# How do Kramers pairs scale with spin-orbit coupling, site field and magnetic field?

**Question**

I describe the $6p_{1/2}$ and $6p_{3/2}$ spinors of a Tl atom by Kramers pairs $(p,\bar p)$ with creation operators $a_p^\dagger$, $a_{\bar p}^\dagger$. The atom sits at an axially symmetric site on a silicon surface. Which terms may a time-even Hamiltonian contain, and how do the lowest level and its magnetic splitting behave when the spin-orbit coupling, the site field or the magnetic field is small or large?

**Answer**

## Time reversal fixes the operators

Let $K$ be antiunitary, leave the vacuum unchanged, and satisfy

$$K a_pK^{-1}=a_{\bar p},\qquad K a_{\bar p}K^{-1}=-a_p .$$

The adjoint relations hold for the creation operators. Applying $K$ twice reverses the sign of each creation operator, so $K^2=(-1)^N$ on a state of $N$ electrons.

For odd $N$, antiunitarity gives $\langle\Psi|K\Psi\rangle=\langle K^2\Psi|K\Psi\rangle=-\langle\Psi|K\Psi\rangle=0$. If $H$ commutes with $K$, then $\Psi$ and $K\Psi$ are therefore orthogonal states of equal energy. For even $N$ this argument gives no degeneracy: the closed pair $a_p^\dagger a_{\bar p}^\dagger|{\rm vac}\rangle$ is its own image.

Now take a Hermitian, time-even one-electron operator. Comparing coefficients in $KHK^{-1}=H$ gives

$$h_{\bar p\bar q}=h_{pq}^*,\qquad h_{\bar p q}=-h_{p\bar q}^* .$$

Hermiticity adds $h_{p\bar q}=-h_{q\bar p}$, hence $h_{p\bar p}=0$. Define the replacement operators

$$X_{pq}=a_p^\dagger a_q+a_{\bar q}^\dagger a_{\bar p},\quad
X_{p\bar q}=a_p^\dagger a_{\bar q}-a_q^\dagger a_{\bar p},\quad
X_{\bar p q}=a_{\bar p}^\dagger a_q-a_{\bar q}^\dagger a_p .$$

Relabelling the sums then yields

$$H=\sum_{pq}h_{pq}X_{pq}+\tfrac12\sum_{pq}\left(h_{p\bar q}X_{p\bar q}+h_{\bar pq}X_{\bar pq}\right).$$

The factor $\tfrac12$ compensates for the double counting of antisymmetric terms. With unbarred spinors first, the matrix is

$$\begin{pmatrix}A&C\\-C^*&A^*\end{pmatrix},\qquad A^\dagger=A,\quad C^T=-C .$$

Each $2\times2$ block belonging to $(p,\bar p)$ and $(q,\bar q)$ is a real combination of $1,i\sigma_x,i\sigma_y,i\sigma_z$, which is a quaternion.

For $n$ pairs, $A$ has $n^2$ real parameters and $C$ has $n(n-1)$. Their sum $n(2n-1)$ is a fraction $\tfrac12-\tfrac1{4n}$ of the $4n^2$ parameters of a general Hermitian matrix. The three $6p$ pairs have 15 instead of 36.

## Dimensional analysis of the $6p$ model

Take one $6p$ electron, dimensionless $\mathbf l$ and $\mathbf s$, and the energy zero at the free $6p_{1/2}$ level:

$$H=\tfrac{2\Delta}{3}(\mathbf l\cdot\mathbf s+1)+D\,l_z^2+\mu_B\mathbf B\cdot(\mathbf l+2\mathbf s),\qquad \Delta>0 .$$

Here $\Delta$ is the spin-orbit splitting and $D$ the site field. Three energies leave two ratios,

$$x=D/\Delta,\qquad b=\mu_BB/\Delta,$$

so every level is $\Delta$ times a function of $x$, $b$ and the field direction.

Choose $1=(j=\tfrac12,m=\tfrac12)$, $2=(\tfrac32,\tfrac12)$ and $3=(\tfrac32,\tfrac32)$. At $B=0$, conservation of $m$ removes the barred coefficients:

$$H=\tfrac{2D}{3}X_{11}+\left(\Delta+\tfrac D3\right)X_{22}+(\Delta+D)X_{33}+\tfrac{\sqrt2D}{3}(X_{12}+X_{21}).$$

For $\mathbf B$ along $z$, the $m=\tfrac12$ block in the basis $|1\downarrow\rangle,|0\uparrow\rangle$, labelled by $m_l$ and spin, is

$$\frac{H}{\Delta}=\begin{pmatrix}\tfrac13+x&\tfrac{\sqrt2}{3}\\ \tfrac{\sqrt2}{3}&\tfrac23+b\end{pmatrix}.$$

The block $m=-\tfrac12$ follows from $b\to-b$. At $b=0$,

$$\frac{E_\pm}{\Delta}=\frac{1+x\pm r}{2},\qquad r=\sqrt{1-\tfrac{2x}{3}+x^2}.$$

The third pair lies at $\Delta(1+x)=E_++E_-$. Since $r^2-(1+x)^2=-8x/3$, $E_+$ is positive for either sign of $x$, so the $E_-$ pair is the ground level.

## Splitting of the ground pair

Write the ground spinor as $\psi=u|1\downarrow\rangle+v|0\uparrow\rangle$. The block gives $v^2=\tfrac12[1+(x-\tfrac13)/r]$ and $uv=-\sqrt2/(3r)$. With the standard phases, $K\psi=u|{-1}\uparrow\rangle+v|0\downarrow\rangle$.

A field along $z$ shifts the partners by $\pm v^2\mu_BB$. A field along $x$ supplies the coupling $h_{p\bar p}$ that time-even operators lack: $(v^2+\sqrt2\,uv)\mu_BB$. To first order in $B$ the splittings are $|g|\mu_BB$, with

$$g_\parallel=1+\frac{x-\frac13}{r},\qquad g_\perp=1+\frac{x-\frac53}{r}.$$

## Small and large site field

The corrections follow from $r=1-\tfrac x3+\tfrac{4x^2}{9}+\dots$ near zero and $r=\pm(x-\tfrac13+\tfrac4{9x}+\dots)$ for $x\to\pm\infty$. For $g_\parallel$ at large $x$, use $r^2=(x-\tfrac13)^2+\tfrac89$.

| Regime | $E_-/\Delta$ | $g_\parallel$ | $g_\perp$ |
|---|---|---|---|
| $x\to0$ | $\frac{2x}{3}-\frac{2x^2}{9}$ | $\frac23+\frac{8x}{9}$ | $-\frac23+\frac{4x}{9}$ |
| $x\to+\infty$ | $\frac23-\frac{2}{9x}$ | $2-\frac{4}{9x^2}$ | $2-\frac{4}{3x}$ |
| $x\to-\infty$ | $x+\frac13+\frac{2}{9x}$ | $\frac{4}{9x^2}$ | $\frac{4}{3x}$ |

These are also the limits of strong and weak spin-orbit coupling at fixed $D$. A large positive $D$ leaves a spin doublet in $p_z$. A large negative $D$ leaves the pair $|1\downarrow\rangle,|{-1}\uparrow\rangle$, whose orbital and spin moments along $z$ cancel.

A transverse field splits the ground pair more than a field along $z$ when $x<0$, and less when $x>0$; at $x=0$ the two splittings are equal. The plot shows both to first order in $B$, in units of $\mu_BB$, against $x=D/\Delta$. The longitudinal splitting rises steadily with $x$, whereas the transverse one falls to zero at $x=\tfrac23$ and then grows again.

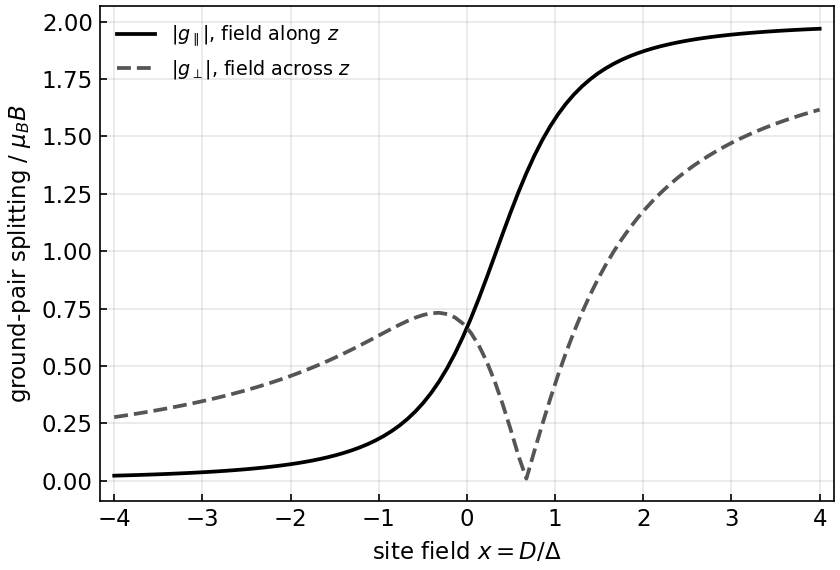

There are three markers of the crossover:

- **Energy:** the leading forms $2x/3$ and $2/3$ meet at $x=1$. On the negative side, $2x/3$ and $x+\tfrac13$ meet at $x=-1$. Thus $|D|=\Delta$ separates the regimes.
- **Transverse splitting:** $g_\perp=0$ requires $r=\tfrac53-x$, whose solution is $x=\tfrac23$. The term linear in a transverse field vanishes there, although the field is time-odd.
- **Composition:** the $6p_{3/2}$ weight is $\partial E_-/\partial\Delta=\tfrac12[1-(1-\tfrac x3)/r]$. It reaches one half at $x=3$ and tends to $\tfrac23$ for $x\to+\infty$. For negative $x$ it stays below one half.

## Small and large magnetic field

Set $D=0$ and $\mathbf B\parallel z$. The lower $m=\pm\tfrac12$ levels differ by

$$\frac{S}{\Delta}=b-\frac12\left(\sqrt{1+\tfrac{2b}{3}+b^2}-\sqrt{1-\tfrac{2b}{3}+b^2}\right).$$

Expansion gives

$$\frac S\Delta=\frac{2b}{3}+\frac{4b^3}{27}+\dots\quad(b\to0),\qquad
\frac S\Delta=b-\frac13+\frac{4}{27b^2}+\dots\quad(b\to\infty).$$

The leading slopes are those of the $6p_{1/2}$ pair and of decoupled orbital and spin moments. The two forms $2b/3$ and $b-\tfrac13$ meet at $b=1$.

The ground state changes earlier. The $m=-\tfrac32$ level, $\Delta(1-2b)$, meets the lower $m=-\tfrac12$ level when $\sqrt{1-2b/3+b^2}=3b-1$, hence at $b=\tfrac23$.

## Numbers for the Tl model

I use an assumed $\Delta$ of 1 eV and assumed site fields $D$ of −0.2 eV and 0.2 eV, at $B$ = 1 T. The results belong to this model.

| $D$ (eV) | $E_-$ (eV) | Two-term small-$x$ form (eV) | Splitting, $B\parallel z$ (meV) | Splitting, $B\perp z$ (meV) |
|---|---|---|---|---|
| −0.2 | −0.142 | −0.142 | 0.0294 | 0.0419 |
| 0.2 | 0.124 | 0.124 | 0.0498 | 0.0313 |

The energy crossover lies at $|D|$ = 1 eV, the zero of $g_\perp$ at $D$ = 0.667 eV, and equal $j$ weights at $D$ = 3 eV.

At $D=0$ the ground state changes at 1.15 × 10⁴ T. At 1 T the cubic term is a fraction $2b^2/9$ = 7.45 × 10⁻¹⁰ of the linear one. At zero magnetic field each level of the table keeps its twofold degeneracy for every $D$, because $N=1$ is odd and the site field is time-even.